## Appendix: Intrinsic coercive field of a uniaxial nitride ferroelectric

### Premises and conventions

The polarisation $P$ lies along the $c$ axis, is uniform throughout the film and is counted from the nonpolar reference state. The field $E$ is the macroscopic field inside the film along the same axis. At fixed temperature and fixed mechanical conditions the energy density is

$$G(P)=G_0(P)-EP,\qquad G_0(P)=-\tfrac12 aP^2+\tfrac14 bP^4,\qquad a,b>0.$$

Without a field the minima lie at $P=\pm P_s$ with $P_s=\sqrt{a/b}$, and the maximum lies at $P=0$. The barrier density is

$$U=G_0(0)-G_0(P_s)=\frac{a^2}{4b}=\frac{aP_s^2}{4}.$$

The film starts at $+P_s$. A reversed field $E=-F$, with $F\ge 0$, is raised slowly, and thermal activation is left out. The film therefore stays in its local minimum until that minimum disappears. The value of $F$ at which this happens is the intrinsic coercive field $E_c$.

### Wrong attempt

**This derivation is wrong, and so is its result.**

(W1) The reversed field adds $+FP$ to the energy density, so that $G=G_0+FP$.

(W2) The switching point is fixed by the zeros of the first derivative. These are $P=P_s$ for the well and $P=0$ for the barrier top.

(W3) The energies at these points are $G(P_s)=-U+FP_s$ and $G(0)=0$. The barrier is gone when they are equal:

$$F_{\text{wrong}}=\frac{U}{P_s}=\frac{aP_s}{4}.$$

### The symptom

If the barrier were gone at $F_{\text{wrong}}$, no minimum would remain at positive $P$. With $p=P/P_s$ and $f=F/(aP_s)$ the slope is

$$\frac{dG}{dP}=aP_s\,(p^3-p+f).$$

For $f=1/4$ the bracket equals $1/4$ at $p=0$, $-1/8$ at $p=1/2$ and $1/4$ at $p=1$. The slope thus changes from positive to negative between $p=0$ and $p=1/2$, which gives a maximum. It changes back between $p=1/2$ and $p=1$, which gives a minimum.

The maximum lies at $p=$ 0.270 and the minimum at $p=$ 0.838. The barrier between them is still 0.203 $U$, so the film has not switched.

### The faulty line

The fault is in (W2). A zero of $dG/dP$ marks a stationary state, and with positive curvature that state is stable. Stability is lost where the second derivative vanishes as well.

Moreover, the two points in (W2) are zeros of $dG_0/dP$. In the applied field the slope at both of them is $F$, so neither is the well or the barrier top any longer. When the energies at these points are equal, the positive slope puts $G$ below their common value just before $P=P_s$, so a minimum survives between them.

### Mended derivation

The two conditions at the switching point are

$$\frac{dG}{dP}=-aP+bP^3+F=0,\qquad \frac{d^2G}{dP^2}=-a+3bP^2=0.$$

The second condition gives, on the initial side,

$$P_c=\sqrt{\frac{a}{3b}}=\frac{P_s}{\sqrt3}.$$

The first then gives the field:

$$E_c=aP_c-bP_c^3=aP_c\left(1-\tfrac13\right)=\frac{2aP_s}{3\sqrt3}.$$

Substituting $a=4U/P_s^2$ yields

$$\boxed{E_c=\frac{2aP_s}{3\sqrt3}=\frac{8U}{3\sqrt3\,P_s}}$$

This is the field at which the initial minimum ends. Along the stationary states $F=aP-bP^3$, and hence $dF/dP=-d^2G/dP^2$. As $P$ falls from $P_s$ to $P_c$, the curvature stays positive until $P_c$ is reached, and $F$ rises from zero to $E_c$.

At $F=E_c$ the slope factorises:

$$p^3-p+\frac{2}{3\sqrt3}=\left(p-\frac{1}{\sqrt3}\right)^2\left(p+\frac{2}{\sqrt3}\right).$$

The double root is the merger of the well with the barrier top. The remaining root is the new minimum, at $P=-2P_s/\sqrt3$, into which the film relaxes. Because $G_0$ is even, switching back occurs at $E=+E_c$.

The initial well is still present at $F_{\text{wrong}}$, whereas at $E_c$ only a level inflection is left at $P_c$. The curves show the energy density $G/U$ against $P/P_s$ around the initial well for three fixed fields, $F=0$, $F_{\text{wrong}}$ and $E_c$. In these scaled quantities they hold for every choice of $a$ and $b$.

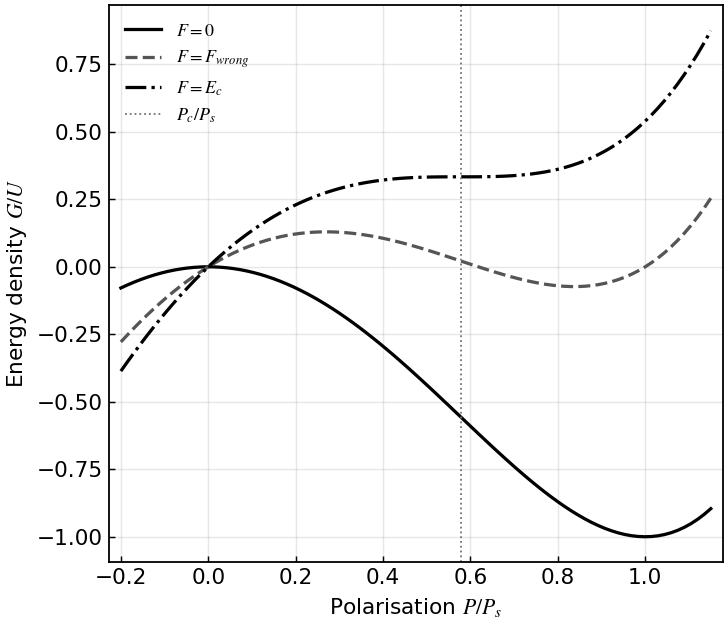

### Size of the error in a $\mathrm{Sc_{0.2}Al_{0.8}N}$ film

A model film of this nominal composition is given an assumed polarisation $P_s=$ 1.2 C/m² and an assumed barrier density $U=$ 5 × 10⁸ J/m³. Its thickness is set to 20 nm, and the field is uniform across it, so the switching voltage is the field times the thickness.

| Quantity | Wrong attempt | Mended derivation |
|---|---|---|
| Field (V/nm) | 0.417 | 0.642 |
| Voltage across the film (V) | 8.33 | 12.8 |

The wrong field is too low by 35.0 percent. The ratio

$$\frac{F_{\text{wrong}}}{E_c}=\frac{3\sqrt3}{8}$$

contains neither $P_s$ nor $U$, so this relative error holds for every choice of $a$ and $b$ in the model. The fields and voltages themselves rest on the assumed parameters and belong to the model film.